A wrong verdict on a twisted ion: mixing dimensionless and mass-weighted coordinates

The model

Take a model ethylene cation with twist angle θ, zero when planar, and torsional moment of inertia I. Assume two electronic states, one even and one odd under a reflection that reverses θ. Their diabatic energies are then even in θ, and their coupling is odd. As an ansatz, give both states the same harmonic angular frequency ω and a linear coupling:

W₁₁ = ħωQ²/2 − ΔE/2, W₂₂ = ħωQ²/2 + ΔE/2, W₁₂ = λQ.

Here q = θ√I is the mass-weighted coordinate and Q = q√(ω/ħ) the dimensionless one. The eigenvalues are the adiabatic surfaces V₁ and V₂, with gap G = V₂ − V₁:

V₁,₂ = ħωQ²/2 ∓ G/2, G² = ΔE² + 4λ²Q². (1)

Assume I = 0.9 amu Å², ħω = 0.12 eV, a planar gap ΔE = 2.0 eV, and a gap Gₐ = 2.8 eV at θₐ = 0.5 rad. All results below belong to this model. Is its lower surface twisted?

The wrong attempt

Step 1. G² is a parabola in q, so the two gaps give the coupling:

Λ² = (1/8) d²G²/dq² = (Gₐ² − ΔE²)/(4Iθₐ²) = 8.85 × 10⁻⁷ atomic units.

Step 2. In atomic units, ħω = 0.00441 and ΔE = 0.0735.

Step 3 (wrong). Insert Λ for λ in the symmetry-breaking test r = 2λ²/(ħωΔE) > 1. This gives r = 0.00546.

Step 4 (wrong answer). Since r < 1, the lower surface is lowest at the planar geometry.

The symptom

Repeat the attempt with energies in eV, masses in amu and lengths in Å. Now r = 35.6, and the verdict flips. A physical conclusion cannot depend on the units.

Equation (1) also gives a check that needs no coupling constant:

V₁(θₐ) − V₁(0) = Iω²θₐ²/2 − (Gₐ − ΔE)/2 = −12.5 meV.

The twisted geometry lies below the supposed minimum.

The faulty line

Step 3 puts a slope with respect to q into a test written for Q. While λ is an energy, Λ is an energy divided by a length and by the square root of a mass. The supposed pure number r therefore carries the unit 1/(mass × length²), which atomic units hide.

The mended derivation

Differentiating (1) gives

λ² = (1/8) d²G²/dQ² at Q = 0,

dV₁,₂/dQ = Q(ħω ∓ 2λ²/G).

The curvatures at Q = 0 are thus ħω ∓ 2λ²/ΔE. The lower one, ħω(1 − r), is negative when 2λ² > ħωΔE, that is, r > 1. The slope of V₁ then vanishes again where G = rΔE, giving two minima at ±Q₀, a depth D below the planar point:

Q₀² = ΔE²(r² − 1)/(4λ²), D = ΔE(r − 1)²/(4r).

Their twist angles are ±Q₀√(ħ/(Iω)).

The chain rule supplies the missing conversion, Λ² = λ²ω/ħ. In the mass-weighted coordinate the curvatures are ω² ∓ 2Λ²/ΔE, and step 3 must read

r = 2Λ²/(ω²ΔE) = 1.24.

The size of the error

With Eₕ the hartree, the attempt makes r too small by the factor Eₕ/(ħω) = 227, and λ too small by its square root, 15.1.

Coupling λ: wrong 25.6 meV, correct 386 meV.

Lower curvature in Q at planarity: wrong 119 meV, correct −28.6 meV.

The attempt thus reports a single planar well, whereas the model has two minima at ±21.4°, each 23.0 meV below the planar point.

The twist angle θ runs through both senses of rotation in the plot of the lower surface V₁(θ) − V₁(0), drawn from (1) for both values of λ with I = 0.9 amu Å², ħω = 0.12 eV and ΔE = 2.0 eV held fixed. The wrong coupling leaves a steep, almost harmonic well around θ = 0. With the correct one, the planar point becomes the top of a low barrier between two shallow minima.

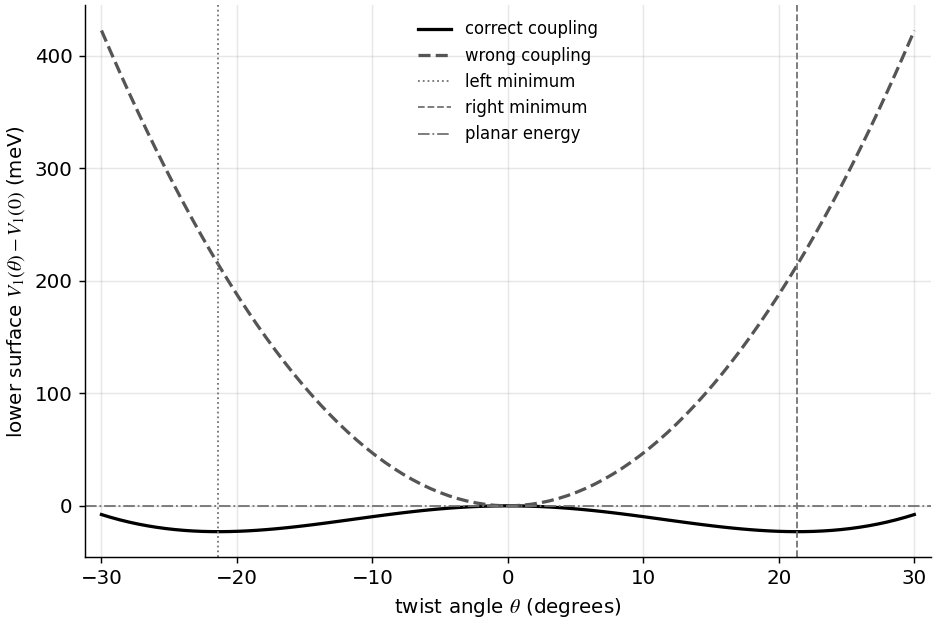

